\section{Scaling a one-electron system, and a lost factor 2}

A one-electron ion, or a carrier bound to a charged centre in a dielectric, is a rescaled copy of one reference problem. The rescaling fixes a length and an energy. This page derives both, applies them to the Lyman-$\alpha$ energy and the $2p$ lifetime of C$^{5+}$, and traces the error that arises when Hartree and Rydberg units are mixed.

\subsection{Premises and units}

The motion is nonrelativistic, the nucleus is a point charge $Ze$, and spin is left out. With $\mathbf r$ the vector from nucleus to electron, the relative motion obeys
\begin{equation}
H=-\frac{\hbar^2}{2\mu}\nabla^2-\frac{Ze^2}{4\pi\varepsilon_0\varepsilon r},
\qquad \mu=\frac{mM}{m+M}.
\label{eq:H}
\end{equation}
Here $e>0$, $m$ is the electron mass, $M$ the nuclear mass and $\varepsilon$ a constant relative permittivity. A free ion has $\varepsilon=1$. The length and energy used below are
\begin{equation}
a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{Z\mu e^2}
=a_0\,\frac{m}{\mu}\,\frac{\varepsilon}{Z},
\qquad
E_*=\frac{\hbar^2}{\mu a^2}
=E_h\,\frac{\mu}{m}\,\frac{Z^2}{\varepsilon^2}.
\label{eq:units}
\end{equation}
The hartree is $E_h=\hbar^2/(ma_0^2)$, and the Rydberg energy is $E_h/2$. Accordingly, $E_*$ is the scaled hartree and $R_*=E_*/2$ is the scaled rydberg.

The decay rate needs the electric dipole moment. Measured from the centre of mass, the electron sits at $M\mathbf r/(m+M)$ and the nucleus at $-m\mathbf r/(m+M)$. Adding charge times position gives
\begin{equation}
\mathbf d=-\kappa e\,\mathbf r,\qquad
\kappa=\frac{M+Zm}{M+m}=1+\frac{(Z-1)m}{M+m}.
\label{eq:kappa}
\end{equation}
For $Z=1$, or for an infinitely heavy nucleus, $\kappa=1$.

In vacuum the electric-dipole (E1) rate from a $2p$ sublevel to $1s$ is
\begin{equation}
A=\frac{\omega^3\,|\langle 1s|\mathbf d|2p\rangle|^2}{3\pi\varepsilon_0\hbar c^3},
\qquad
|\langle 1s|\mathbf r|2p\rangle|^2=\frac{2^{15}}{3^{10}}\,a^2 .
\label{eq:rate}
\end{equation}
The photon energy $\hbar\omega$ is set equal to the level spacing, so the recoil energy of the ion is left out. The matrix element follows from the normalised radial functions $2e^{-\rho}$ and $\rho e^{-\rho/2}/(2\sqrt6)$, with $\rho=r/a$. For the sublevel with magnetic quantum number zero, the $z$ component alone contributes, and its angular factor is $1/\sqrt3$:
\begin{equation}
\frac{\langle 1s|z|2p\rangle}{a}
=\frac{1}{\sqrt3}\int_0^\infty
2e^{-\rho}\,\frac{\rho e^{-\rho/2}}{2\sqrt6}\,\rho^3\,d\rho
=\frac{2^7\sqrt2}{3^5}.
\label{eq:dip}
\end{equation}
Rotational symmetry gives the other two sublevels the same total rate.

For C$^{5+}$, $Z=6$. The given atomic mass is 12 amu. The nuclear mass is taken as this value minus six electron masses, with the mass equivalent of electronic binding left out. Then $a$ is 8.82 pm and $E_*$ is 979.6 eV.

\subsection{Wrong attempt: do not use this result}

\textbf{This derivation contains an error and its answer is wrong.}

Put $\mathbf r=a\boldsymbol\rho$ in the Schr\"odinger equation and multiply by $2\mu a^2/\hbar^2$. The result is
\begin{equation}
\left(-\nabla_\rho^2-\frac{2}{\rho}\right)\psi=w\psi,
\qquad w_n=-\frac{1}{n^2}.
\label{eq:ryd}
\end{equation}
The natural energy of the problem is $E_*$, so the levels are
\begin{equation}
E_n=E_*w_n=-\frac{E_*}{n^2}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The Lyman-$\alpha$ energy becomes
\begin{equation}
\Delta E=E_*\left(1-\frac14\right)=\frac34E_*
\qquad\text{(wrong)},
\label{eq:wrongde}
\end{equation}
which is 734.7 eV for C$^{5+}$. With $\omega=\Delta E/\hbar$ in \eqref{eq:rate}, the $2p$ lifetime comes out as 0.154 ps. Both numbers are wrong.

\subsection{The symptom: no kinetic energy is left}

The ground state of \eqref{eq:ryd} is $\psi=e^{-\rho}/\sqrt\pi$, normalised in $\boldsymbol\rho$. By the definition of $a$, the Coulomb energy at distance $a$ has magnitude
\begin{equation}
\frac{Ze^2}{4\pi\varepsilon_0\varepsilon a}=\frac{\hbar^2}{\mu a^2}=E_* .
\label{eq:coul}
\end{equation}
The mean potential energy is therefore
\begin{equation}
\langle V\rangle=-E_*\left\langle\frac1\rho\right\rangle
=-E_*\int_0^\infty4\rho e^{-2\rho}\,d\rho=-E_* .
\label{eq:V}
\end{equation}
The wrong ground-state energy is also $-E_*$. Subtracting the two leaves a mean kinetic energy of zero. A direct calculation gives instead
\begin{equation}
\langle T\rangle=\frac{E_*}{2}\int|\nabla_\rho\psi|^2\,d^3\rho
=\frac{E_*}{2}.
\label{eq:T}
\end{equation}
For C$^{5+}$ the missing kinetic energy is 489.8 eV.

Ratios of levels do not reveal the error. Equation \eqref{eq:wrong} multiplies every level by the same factor, so $E_2/E_1=1/4$ survives. Comparing the total energy with the kinetic or potential energy in the same unit does reveal it.

\subsection{The faulty line}

The faulty line is \eqref{eq:wrong}. Equation \eqref{eq:ryd} is correct, but the multiplication that produced it defines
\begin{equation}
w=\frac{2\mu a^2}{\hbar^2}E=\frac{2E}{E_*}=\frac{E}{R_*}.
\label{eq:w}
\end{equation}
The number $w$ is an energy in scaled rydbergs. The attempt multiplied it by the scaled hartree. The two consistent pairings are
\begin{equation}
H=R_*\left(-\nabla_\rho^2-\frac2\rho\right)
=E_*\left(-\frac12\nabla_\rho^2-\frac1\rho\right).
\label{eq:pairs}
\end{equation}
The operator shows which unit belongs to it: a kinetic term $-\nabla_\rho^2$ goes with $R_*$, and a kinetic term $-\frac12\nabla_\rho^2$ goes with $E_*$.

\subsection{Mended derivation}

Substitute $\mathbf r=a\boldsymbol\rho$ in \eqref{eq:H}. The kinetic prefactor becomes $\hbar^2/(2\mu a^2)=E_*/2$, and by \eqref{eq:coul} the potential prefactor becomes $E_*$. This gives the second form in \eqref{eq:pairs}. Its bracket contains neither $Z$, $\mu$ nor $\varepsilon$.

The two states needed can be checked by differentiation:
\begin{align}
\nabla_\rho^2e^{-\rho}&=\left(1-\frac2\rho\right)e^{-\rho},\\
\nabla_\rho^2\left(\rho e^{-\rho/2}\cos\theta\right)
&=\left(\frac14-\frac2\rho\right)\rho e^{-\rho/2}\cos\theta .
\end{align}
After multiplication by $-\frac12$, the terms in $1/\rho$ cancel against the potential. The eigenvalues left over are $-\frac12$ for $1s$ and $-\frac18$ for $2p$, in agreement with the Bohr levels
\begin{equation}
E_n=-\frac{E_*}{2n^2}.
\label{eq:levels}
\end{equation}
The Lyman-$\alpha$ energy is then
\begin{equation}
\Delta E=E_*\left(\frac12-\frac18\right)=\frac38E_*
=\frac38\,E_h\,\frac{\mu}{m}\,\frac{Z^2}{\varepsilon^2}.
\label{eq:lya}
\end{equation}

For the lifetime set $\varepsilon=1$. With the fine-structure constant $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$, the units are $a=\hbar/(Z\alpha\mu c)$ and $E_*=Z^2\alpha^2\mu c^2$. Hence
\begin{equation}
\omega^3a^2=\frac{3^3}{2^9}\,\frac{Z^4\alpha^4\mu c^4}{\hbar}.
\end{equation}
Inserting this in \eqref{eq:rate} gives
\begin{equation}
A=\frac{4\alpha\kappa^2}{3c^2}\,\frac{2^{15}}{3^{10}}\,\omega^3a^2
=\left(\frac23\right)^8\alpha^5Z^4\kappa^2\,\frac{\mu c^2}{\hbar}.
\label{eq:A}
\end{equation}
At fixed $\kappa$ the rate goes as $Z^4\mu$. In this model $2s$ has the same energy as $2p$, so the factor $\omega^3$ removes decay to $2s$. The $1s$ level is the remaining lower level, and the E1 lifetime is $\tau=1/A$.

\subsection{Size of the error for C$^{5+}$}

The wrong energy is twice the correct one. The dipole element depends on $a$, which the slip leaves unchanged, so the rate grows by $2^3=8$ and the lifetime shrinks by the same factor.

The step from the eigenvalues $w_n$ to the energies $E_n$, wrong in \eqref{eq:wrong} and mended in \eqref{eq:levels}, is drawn here for C$^{5+}$ with $Z=6$ and $\varepsilon=1$, as horizontal levels together with the Coulomb potential energy against $r$. Each wrong level lies twice as deep as the correct one, so the $1s$--$2p$ spacing doubles as well. The wrong $1s$ level meets the potential curve at $r=a$, which is 8.82 pm.

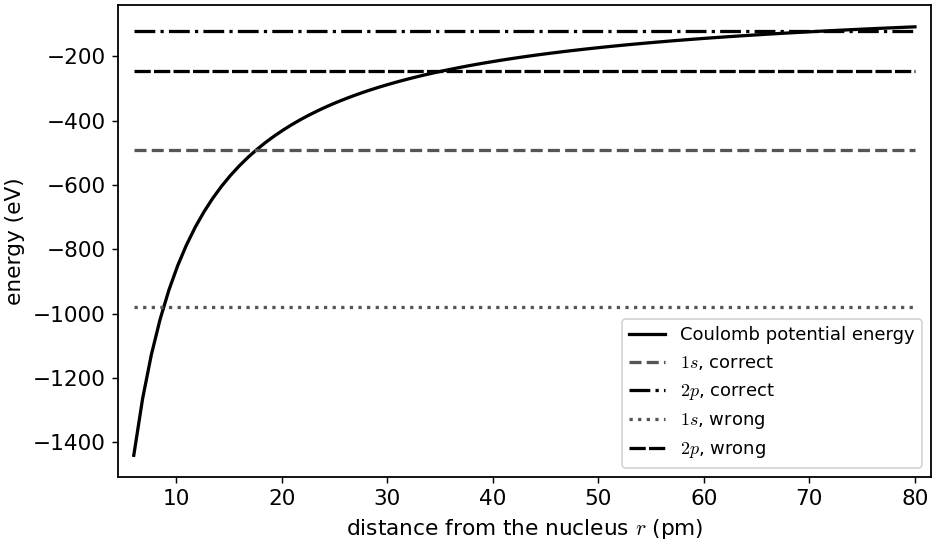

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Wrong & Correct & Wrong/correct\\
\hline
Lyman-$\alpha$ energy (eV) & 734.7 & 367.3 & 2\\
Vacuum wavelength (nm) & 1.69 & 3.38 & 1/2\\
$2p$ lifetime (ps) & 0.154 & 1.23 & 1/8\\
\hline
\end{tabular}
\end{center}

The energy is too large by 367.3 eV, and the lifetime is too short by 1.08 ps. The reverse mix-up multiplies the Hartree eigenvalues $-1/(2n^2)$ by $R_*$. It halves the energy and makes the lifetime eight times too long.

The correct column can also be written as a scaling from the reference system. For $Z=\varepsilon=1$ and a fixed nucleus, \eqref{eq:lya} and \eqref{eq:A} give 10.2 eV and 1.60 ns. Multiplying the energy by $Z^2\mu/m$ and dividing the lifetime by $Z^4\kappa^2\mu/m$ returns the values for C$^{5+}$.

Nuclear motion enters the rate twice. The factor $\mu/m$ lowers it by 45.7 parts per million, while $\kappa^2$ raises it by 457 parts per million. The net effect is a higher rate.

\subsection{Dielectric constant and external fields}

The same units serve a carrier of charge $-e$ and isotropic effective mass $\mu$, bound to a fixed centre of charge $Ze$ in a medium. Let $F$ be the uniform electric field inside the medium and $B$ the magnetic field, both along $z$. In the symmetric gauge, with $\boldsymbol\rho=(\xi,\eta,\zeta)$ and $\ell_z=L_z/\hbar$,
\begin{equation}
\frac{H}{E_*}=-\frac12\nabla_\rho^2-\frac1\rho
+\frac{F}{F_*}\,\zeta+\frac{B}{2B_*}\,\ell_z
+\frac{B^2}{8B_*^2}\,(\xi^2+\eta^2).
\label{eq:fields}
\end{equation}
The characteristic fields are defined by $eF_*a=E_*$ and $\hbar eB_*/\mu=E_*$:
\begin{equation}
F_*=\frac{E_*}{ea}\propto\frac{Z^3\mu^2}{\varepsilon^3},
\qquad
B_*=\frac{\hbar}{ea^2}\propto\frac{Z^2\mu^2}{\varepsilon^2}.
\label{eq:fstar}
\end{equation}
Without fields no parameter remains in \eqref{eq:fields}. With fields, the two ratios $F/F_*$ and $B/B_*$ remain.

Take a model donor in a doped semiconductor with $Z=1$, an assumed permittivity $\varepsilon$ of 12 and an assumed mass ratio $\mu/m$ of 0.2. The model gives:
\begin{itemize}
\item a length $a$ of 3.18 nm;
\item a binding energy $E_*/2$ of 18.9 meV;
\item a $1s$--$2p$ spacing $3E_*/8$ of 14.2 meV;
\item a characteristic electric field $F_*$ of 119 kV/cm;
\item a characteristic magnetic field $B_*$ of 65.3 T.
\end{itemize}
Using \eqref{eq:wrong} here would give a spacing of 28.3 meV. The factor 2 is the same as for C$^{5+}$, because the faulty line acts on the scaled problem, from which $Z$, $\mu$ and $\varepsilon$ have already dropped out.